## Maxwell–Wagner redistribution and flat-band shift in a leaky bilayer

A gate stack of two insulators with different permittivities and conductivities divides an applied voltage first by capacitance and later by resistance. The passage from one division to the other leaves charge at the interface between the insulators, and this charge shifts the flat-band voltage. The derivation gives the time constant, the charge and the shift for one bilayer, then for a laminate of repeated bilayers.

### Premises and conventions

The coordinate $x$ runs from the gate to the semiconductor, and a field is positive if it points that way. Layer 1, with thickness $t_1$, permittivity $\varepsilon_1$ and conductivity $\sigma_1$, touches the gate. Layer 2, with $t_2$, $\varepsilon_2$ and $\sigma_2$, touches the semiconductor. The permittivities are absolute, and all six parameters are positive constants. Charges and currents are taken per unit area.

1. The problem is one-dimensional, and the conduction current in each layer is $J_i=\sigma_iE_i$.
2. The layers contain no space charge before the voltage step, and the interface between them is uncharged.
3. The gate and the semiconductor supply and accept the currents that the layers carry. No charge is stored at the interface between layer 2 and the semiconductor.
4. At time $t=0$ the potential drop across the insulators steps from zero to a constant $V$, positive if the gate side is at the higher potential.
5. The flat-band voltage is read so quickly that the interface charge does not change during the reading.

The gate voltage, measured from the semiconductor bulk, is

$$V_G=V_0+\psi_s+V, \tag{1}$$

where $\psi_s$ is the surface potential of the semiconductor. The constant $V_0$ contains the work-function difference and any fixed dipole steps at the interfaces. Premise 4 therefore holds under a constant gate voltage if $\psi_s$ is constant after the step.

The field within each layer is uniform. Inside a layer, Gauss's law $\partial(\varepsilon_iE)/\partial x=\rho$ and charge conservation $\partial\rho/\partial t=-\partial(\sigma_iE)/\partial x$ combine to

$$\frac{\partial\rho}{\partial t}=-\frac{\sigma_i}{\varepsilon_i}\rho .$$

Since $\rho=0$ initially, it remains zero, and $E$ does not depend on $x$ within the layer.

### Fields at a given interface charge

Let $Q$ be the charge per area at the interface between layers 1 and 2. The potential drop and Gauss's law give

$$E_1t_1+E_2t_2=V,\qquad \varepsilon_2E_2-\varepsilon_1E_1=Q. \tag{2}$$

To find $E_1$, multiply the first equation by $\varepsilon_2$ and the second by $t_2$, then subtract. To find $E_2$, multiply the first by $\varepsilon_1$ and the second by $t_1$, then add. With the abbreviation

$$P=\varepsilon_1t_2+\varepsilon_2t_1,$$

the results are

$$E_1=\frac{\varepsilon_2V-t_2Q}{P},\qquad E_2=\frac{\varepsilon_1V+t_1Q}{P}. \tag{3}$$

A positive interface charge lowers the field on its gate side and raises the field on its semiconductor side.

### Equation of motion for the charge

The current $J_1$ brings charge to the interface and $J_2$ removes it. Charge conservation therefore reads

$$\frac{dQ}{dt}=\sigma_1E_1-\sigma_2E_2. \tag{4}$$

Insert (3) and collect the terms in $V$ and $Q$:

$$\frac{dQ}{dt}=\frac{(\varepsilon_2\sigma_1-\varepsilon_1\sigma_2)V-(\sigma_1t_2+\sigma_2t_1)Q}{P}. \tag{5}$$

Define

$$S=\sigma_1t_2+\sigma_2t_1,\qquad
\tau=\frac{P}{S}=\frac{\varepsilon_1t_2+\varepsilon_2t_1}{\sigma_1t_2+\sigma_2t_1}, \tag{6}$$

and

$$Q_\infty=V\,\frac{\varepsilon_2\sigma_1-\varepsilon_1\sigma_2}{\sigma_1t_2+\sigma_2t_1}. \tag{7}$$

Equation (5) then becomes $dQ/dt=(Q_\infty-Q)/\tau$. For a charge $Q(0)$ at the start of an interval of constant $V$, its solution is

$$Q(t)=Q_\infty+\left[Q(0)-Q_\infty\right]e^{-t/\tau}. \tag{8}$$

The right-hand side of (4) stays finite during the voltage step. Its integral over a step of vanishing duration is zero, so $Q$ cannot jump. Premise 2 then gives $Q(0)=0$, and

$$Q(t)=Q_\infty\left(1-e^{-t/\tau}\right). \tag{9}$$

### Initial and final fields

Immediately after the step, $Q=0$ in (3) gives

$$E_1(0^+)=\frac{\varepsilon_2V}{P},\qquad E_2(0^+)=\frac{\varepsilon_1V}{P}. \tag{10}$$

These fields satisfy $\varepsilon_1E_1=\varepsilon_2E_2$, the capacitive division.

For the final field in layer 1, put $Q=Q_\infty$ in (3):

$$E_1(\infty)=\frac{V}{PS}\left[\varepsilon_2(\sigma_1t_2+\sigma_2t_1)-t_2(\varepsilon_2\sigma_1-\varepsilon_1\sigma_2)\right].$$

The terms in $\varepsilon_2\sigma_1t_2$ cancel. The remaining bracket is $\sigma_2(\varepsilon_2t_1+\varepsilon_1t_2)=\sigma_2P$. The voltage condition in (2) then supplies the field in layer 2:

$$E_1(\infty)=\frac{\sigma_2V}{S},\qquad E_2(\infty)=\frac{\sigma_1V}{S}. \tag{11}$$

These fields satisfy $\sigma_1E_1=\sigma_2E_2$, the resistive division. Because (3) is linear in $Q$, both fields relax with the same time constant:

$$E_i(t)=E_i(\infty)+\left[E_i(0^+)-E_i(\infty)\right]e^{-t/\tau}. \tag{12}$$

The sign of the charge follows from the dielectric relaxation times $\tau_i=\varepsilon_i/\sigma_i$. Since

$$\varepsilon_2\sigma_1-\varepsilon_1\sigma_2=\sigma_1\sigma_2(\tau_2-\tau_1),$$

$Q_\infty$ has the sign of $V$ if $\tau_2>\tau_1$, and the opposite sign if $\tau_2<\tau_1$. It vanishes if the two times are equal. Equation (6) can also be written as

$$\tau=\frac{\sigma_1t_2\,\tau_1+\sigma_2t_1\,\tau_2}{\sigma_1t_2+\sigma_2t_1}.$$

This is a weighted mean with positive weights, so $\tau$ lies between $\tau_1$ and $\tau_2$ when they differ.

### Flat-band voltage

At flat band, $\psi_s=0$ and the semiconductor carries no net charge. By premise 3 and Gauss's law, $E_2=0$. The second equation in (2) then gives $E_1=-Q/\varepsilon_1$, and the drop across the insulators is $-Qt_1/\varepsilon_1$. From (1),

$$V_{FB}=V_0-\frac{Qt_1}{\varepsilon_1},\qquad
\Delta V_{FB}=-\frac{Qt_1}{\varepsilon_1}. \tag{13}$$

The shift is counted from the flat-band voltage of the uncharged stack. If $V$ is held long enough for $Q$ to approach $Q_\infty$, the shift tends to

$$\Delta V_{FB}(\infty)=-V\,\frac{t_1(\varepsilon_2\sigma_1-\varepsilon_1\sigma_2)}{\varepsilon_1(\sigma_1t_2+\sigma_2t_1)}. \tag{14}$$

Two limits show how the sign depends on the conducting layer. For $\sigma_2\to0$, the shift tends to $-V\varepsilon_2t_1/(\varepsilon_1t_2)$. For $\sigma_1\to0$, it tends to $+V$: the whole drop then lies across layer 1, and the field at the semiconductor vanishes while $V$ is still applied.

The shift also accounts for the change of semiconductor charge while $V$ is held constant after the step. With $D_2=\varepsilon_2E_2$ and $\varepsilon_1E_1=D_2-Q$, the voltage condition becomes

$$V=D_2\left(\frac{t_1}{\varepsilon_1}+\frac{t_2}{\varepsilon_2}\right)-\frac{Qt_1}{\varepsilon_1}.$$

The bracket is the inverse of the stack capacitance per area, $C$. Hence

$$D_2=C\,(V-\Delta V_{FB}), \tag{15}$$

and the semiconductor charge per area is $-D_2$. A negative shift at positive $V$ thus means a larger magnitude of semiconductor charge at the same insulator drop.

### Repeated bilayers

Consider $N$ identical bilayers in the order gate/1/2/1/2/…/1/2/semiconductor, with $V$ now the drop across the whole laminate. The same premises apply to every layer and every internal interface.

Number the layers by $k$, and let $D_k=\varepsilon_kE_k$. The charge between layers $k$ and $k+1$ is $D_{k+1}-D_k$, and it changes at the rate $J_k-J_{k+1}$. Therefore

$$J_k+\frac{dD_k}{dt}=J_{k+1}+\frac{dD_{k+1}}{dt}.$$

The sum of conduction and displacement currents is the same in all layers. For two layers of the same kind $i$, the field difference $\delta$ consequently obeys

$$\varepsilon_i\frac{d\delta}{dt}+\sigma_i\delta=0.$$

Immediately after the step all interfaces are uncharged, so $D$ is continuous and $\delta=0$. It remains zero. All layers of kind 1 share the field $E_1$, and all layers of kind 2 share $E_2$.

Each bilayer therefore carries the drop $V/N$. The interfaces 1|2 hold the charge $+Q$, and the interfaces 2|1 hold $-Q$. Equations (3) to (12) apply with $V$ replaced by $V/N$, and $\tau$ is unchanged.

At flat band the last layer has zero field. The alternating charges then give $E_2=0$ in every layer of kind 2 and $E_1=-Q/\varepsilon_1$ in every layer of kind 1. The shift is

$$\Delta V_{FB}=-N\,\frac{Qt_1}{\varepsilon_1}. \tag{16}$$

Since $Q$ is proportional to $V/N$, the factor $N$ cancels. Equation (14) therefore holds for the laminate too, with $V$ the total drop and $t_1$, $t_2$ the thicknesses of single layers.

If the total drop is later returned to zero, the interface charges do not jump. Their alternating pattern again makes fields in layers of the same kind equal. Equation (8) with $Q_\infty=0$ shows that the charge and the shift then decay as $e^{-t/\tau}$.

### Illustration: a TiO2/Al2O3 nanolaminate

Take 5 bilayers with TiO2 as layer 1 and Al2O3 as layer 2. The thicknesses are $t_1=$ 3 nm and $t_2=$ 2 nm, and the total insulator drop is $V=$ 2 V. The model layers are rutile and corundum with their $c$ axes along the field, and bulk static permittivities are used. The compiled relative permittivities along $c$ are 170 for TiO2 (Crystal data cards) and 11.614 for Al2O3 (Stokey 2021). The conductivities are assumed to be $\sigma_1=$ 10⁻¹¹ S/cm and $\sigma_2=$ 10⁻¹³ S/cm. The following results belong to this model.

The dielectric relaxation times are $\tau_1=$ 1.51 s and $\tau_2=$ 10.3 s. Equation (6) gives $\tau=$ 1.63 s, which lies between them. Because $\tau_2>\tau_1$ and $V>0$, the charge at each TiO2|Al2O3 interface, in the direction from gate to semiconductor, is positive.

| Quantity | Just after the step | Long after the step |
|---|---:|---:|
| Field in TiO2 (V/nm) | 0.0124 | 0.00197 |
| Field in Al2O3 (V/nm) | 0.181 | 0.197 |
| $Q$ at a 1\|2 interface (C/m²) | 0 | 0.0173 |
| $\Delta V_{FB}$ (V) | 0 | −0.172 |

The final charge corresponds to 1.08 × 10¹³ elementary charges per cm² at each 1|2 interface.

Equation (14) gives the final shift, plotted here against $\sigma_2/\sigma_1$ with the thicknesses and permittivities of this laminate and a total drop of 2 V held fixed. The shift rises from its limit of −0.205 V for $\sigma_2\to0$ to the full drop $+V$ for $\sigma_1\to0$. It changes sign at $\sigma_2/\sigma_1=$ 0.0683, where the two dielectric relaxation times are equal.

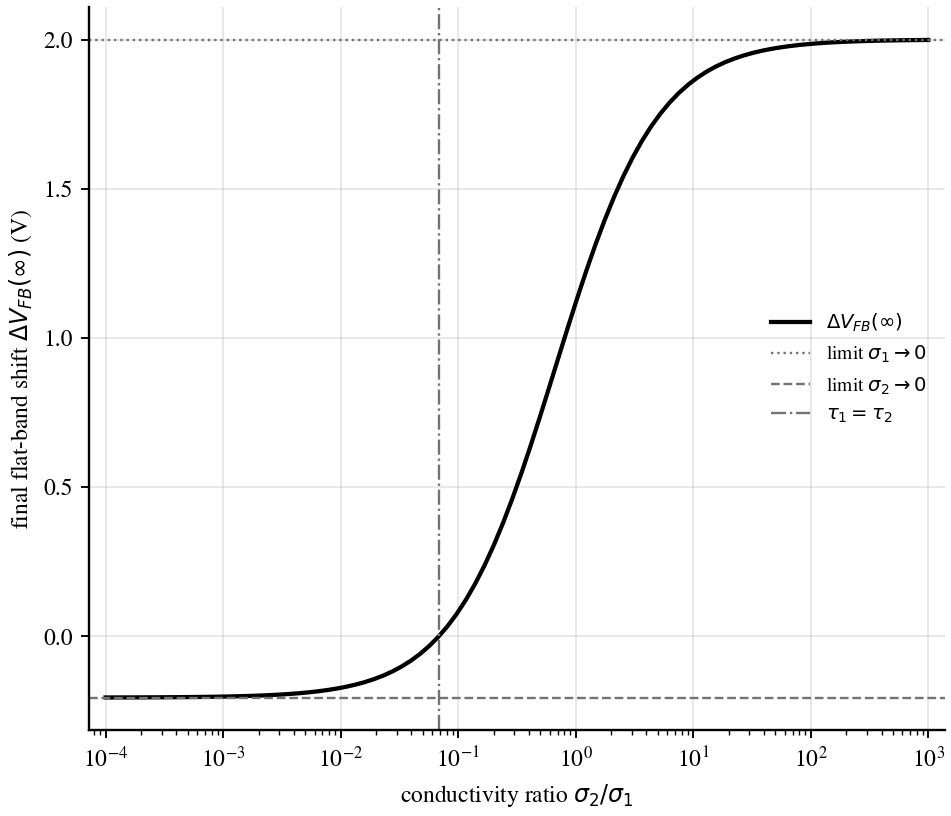

If the drop is applied for 2 s, equation (9) gives a fraction 0.706 of the final charge. A flat-band reading taken at once shows a shift of −0.122 V. If the insulator drop is instead held at zero for 1 s before the reading, the shift has decayed to −0.0660 V.